\section*{Congruent evaporation of a regular-solution melt: limits and scaling}

\textbf{Problem.} A well-mixed binary melt A--B evaporates freely into vacuum at temperature $T$. Find the composition at which vapour and melt agree, its scaling, its limits and its crossovers, and whether evaporation drives the melt towards it. Evaluate a model melt at $T=1500$ K with the atomic masses of Cu (A, $63.546$ amu) and Sn (B, $118.71$ amu). Its other parameters are assumed: pure-liquid vapour pressures $p_A=1.0$ Pa and $p_B=1.2$ Pa, interaction energy $W=-20$ kJ/mol, and difference of the evaporation enthalpies $\Delta H=H_A-H_B=10$ kJ/mol. The numerical results are those of this model.

\textbf{Premises.} The vapour is ideal and monatomic, nothing returns to the melt, and both evaporation coefficients are 1. Mole fractions in the melt are $x=x_A$ and $x_B=1-x$; $y$ is the fraction of A in the evaporating flux. $M_i$ is the molar mass. The melt is a single phase unless a miscibility gap is named.

\subsection*{(a) The congruent composition}

The regular solution has $\ln\gamma_A=W(1-x)^2/(RT)$ and $\ln\gamma_B=Wx^2/(RT)$. The Hertz--Knudsen molar fluxes are
\begin{equation}
J_A=\frac{x\gamma_A p_A}{\sqrt{2\pi M_A RT}},\qquad
J_B=\frac{(1-x)\gamma_B p_B}{\sqrt{2\pi M_B RT}} .
\end{equation}
Define
\begin{equation}
w=\frac{W}{RT},\qquad \Lambda=\ln\frac{p_A\sqrt{M_B}}{p_B\sqrt{M_A}},\qquad
S=\frac{J_A/x}{J_B/(1-x)} .
\end{equation}
Since $(1-x)^2-x^2=1-2x$, the selectivity is $S=e^{\Lambda+w(1-2x)}$. Vapour and melt agree at $0<x<1$ when $S=1$, so for $w\neq0$
\begin{equation}
x^*=\frac12+\frac{\Lambda}{2w}
=\frac12-\frac{RT}{2W}\ln\frac{p_B\sqrt{M_A}}{p_A\sqrt{M_B}},
\qquad |\Lambda|<|w| .
\end{equation}
The inequality is the condition $0<x^*<1$. If $w=0$, there is no congruent mixture for $\Lambda\ne0$, and every mixture is congruent for $\Lambda=0$.

For the model, $w=-1.60$ and $\Lambda=0.130$, hence $x^*=0.459$.

\subsection*{(b) Dimensional analysis}

The six quantities $p_A,p_B,M_A,M_B,W,RT$ contain three independent dimensions: those of pressure, molar mass and molar energy. Three groups remain: $p_B/p_A$, $M_B/M_A$ and $w$. The flux law merges the first two into $\Lambda$, and $x^*$ depends on the single ratio $\Lambda/w$. Multiplying both pressures by one factor changes the rate but not $x^*$.

\subsection*{(c) Direction of the drift}

With $n$ moles left, the balance of A gives $d(nx)=y\,dn$, so
\begin{equation}
n\frac{dx}{dn}=y-x=\frac{x(1-x)(S-1)}{1+x(S-1)},\qquad
\ln S=2w(x^*-x).
\end{equation}
For $w<0$ and $x>x^*$, $S>1$: the vapour is richer in A and $x$ falls. For $x<x^*$ it rises. The melt therefore moves towards $x^*$ for $W<0$. Both signs reverse for $W>0$, and it moves away.

The direction of the drift follows from the sign of $y-x$, shown here by plotting the vapour composition $y$ against the melt composition $x$ for $W=-20$ kJ/mol and for the opposite sign, with the model's temperature, pressures and masses held fixed. Each curve crosses the diagonal $y=x$ at its congruent composition, $x^*=0.459$ for the negative $W$ and $0.541$ for the positive one. Where a curve lies above the diagonal $x$ falls, and where it lies below $x$ rises, so the melt approaches the first crossing and leaves the second.

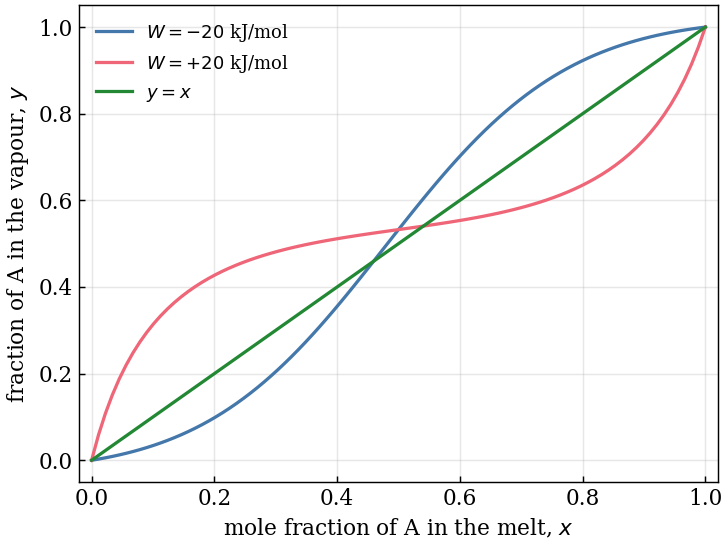

Let $\delta=x-x^*$. To first order $S-1=-2w\delta$, which gives
\begin{equation}
\delta\propto n^{\kappa},\qquad
\kappa=-2w\,x^*(1-x^*)=\frac{\Lambda^2-w^2}{2w}.
\end{equation}
The model has $\kappa=0.797$. Reducing $\delta$ from $0.1$ to $0.01$ leaves a fraction $(\delta_2/\delta_1)^{1/\kappa}=0.0555$ of the melt in this linear law. Integrating $d\ln n=dx/(y-x)$ with the full $S$ leaves $0.0556$.

\subsection*{(d) Interaction energy}

\textit{Small $|w|$, fixed $\Lambda\neq0$.} The selectivity is
\begin{equation}
S=e^{\Lambda}\left[1+w(1-2x)+O(w^2)\right].
\end{equation}
For $|w|<|\Lambda|$, $\ln S$ keeps the sign of $\Lambda$ at every $x$, so the melt drifts towards pure B if $\Lambda>0$ and towards pure A if $\Lambda<0$.

\textit{Crossover.} A congruent mixture appears at $|W|=RT|\Lambda|$, which is $1.62$ kJ/mol here. Just above it, put $|w|=|\Lambda|(1+\varepsilon)$. The distance of $x^*$ from the nearer pure component is
\begin{equation}
\frac{\varepsilon}{2(1+\varepsilon)}=\frac{\varepsilon}{2}-\frac{\varepsilon^2}{2}+O(\varepsilon^3),
\end{equation}
and $|\kappa|=|\Lambda|(\varepsilon-\varepsilon^2/2+\dots)$: the exponent $\kappa$ vanishes linearly with $\varepsilon$.

\textit{Large $|w|$.} Here $x^*\to1/2$ with correction $\Lambda/(2w)$ and no higher terms, while $|\kappa|=|w|/2-\Lambda^2/(2|w|)$.

\textit{Miscibility gap for $W>0$.} The mixing free energy $x\ln x+(1-x)\ln(1-x)+wx(1-x)$, in units of $RT$, is symmetric about $x=1/2$. Its coexisting compositions $x=(1\pm m)/2$ obey $2\,\mathrm{artanh}\,m=wm$, with $m>0$ for $w>2$. Since $|2x^*-1|=|\Lambda|/w$ and $\mathrm{artanh}(s)/s$ increases with $s$ for $0<s<1$, $x^*$ lies inside the gap when
\begin{equation}
w>w_g=|\Lambda|\coth\frac{|\Lambda|}{2}.
\end{equation}
A single-phase congruent melt with $W>0$ thus needs $|\Lambda|<w\le w_g$. The width of this window is $2|\Lambda|/(e^{|\Lambda|}-1)$. For small $|\Lambda|$, $w_g=2+\Lambda^2/6+\dots$; for large $|\Lambda|$, the width tends to $2|\Lambda|e^{-|\Lambda|}$. With the model's $\Lambda$ but positive $W$, the window runs from $1.62$ to $25.0$ kJ/mol.

\subsection*{(e) Pressure and mass ratios}

Let $r=p_B/p_A$ and $r_0=\sqrt{M_B/M_A}$, so $\Lambda=\ln(r_0/r)$.

\textit{Near balance.} With $r=r_0(1+\eta)$ and $|\eta|\ll1$,
\begin{equation}
x^*=\frac12-\frac{\eta}{2w}+\frac{\eta^2}{4w}+O(\eta^3).
\end{equation}
The model has $\eta=-0.122$. First order gives $x^*=0.4620$, second order $0.4596$, and the closed form $0.4594$.

\textit{Crossovers.} Congruence requires $r_0e^{-|w|}<r<r_0e^{|w|}$, here $0.275<r<6.79$. At fixed $r$ the mass ratio must lie between $r^2e^{-2|w|}$ and $r^2e^{2|w|}$, here between $0.0583$ and $35.6$.

\textit{Extreme ratios.} As $\Lambda\to+\infty$ at fixed $x$ and $w$, the vapour becomes pure A, with
\begin{equation}
1-y=\frac{1-x}{x}\,e^{-\Lambda-w(1-2x)}+O(e^{-2\Lambda}).
\end{equation}
Exchanging A and B gives the limit $\Lambda\to-\infty$.

\textit{Mass effect.} Unequal masses shift $x^*$ by $\ln(M_B/M_A)/(4w)$. For $M_B/M_A=1+\mu$ with $|\mu|\ll1$, this is $\mu/(4w)-\mu^2/(8w)+\dots$. In the model the shift is $-0.0974$; equal masses would put $x^*$ at $0.557$.

\subsection*{(f) Temperature}

Take $W$ and the evaporation enthalpies constant. The integrated Clausius--Clapeyron law about $T_0=1500$ K gives
\begin{equation}
\Lambda(T)=\Lambda_0-\frac{\Delta H}{R}\left(\frac1T-\frac1{T_0}\right),
\end{equation}
and therefore
\begin{equation}
x^*(T)=\frac12-\frac{\Delta H}{2W}
+\frac{T}{2W}\left(R\Lambda_0+\frac{\Delta H}{T_0}\right).
\end{equation}
The dependence is linear. The formal limit $T\to0$ is $1/2-\Delta H/(2W)=0.750$, and the last term is its whole correction. At $1600$ K the model gives $x^*=0.440$. Extrapolated under the same premises, $x^*$ reaches zero at
\begin{equation}
T_c=\frac{\Delta H-W}{R\Lambda_0+\Delta H/T_0},
\end{equation}
which is $3870$ K. Above $T_c$ the model has no congruent mixture.

\subsection*{(g) Dilute A}

With $S_0=e^{\Lambda+w}$, expansion of the drift law at small $x$ gives
\begin{equation}
n\frac{dx}{dn}=(S_0-1)x-S_0(2w+S_0-1)x^2+O(x^3).
\end{equation}
The leading solution is $x\propto n^{S_0-1}$. The model has $S_0=0.229$, so dilute A is enriched as the melt shrinks, in agreement with the drift towards $x^*$. 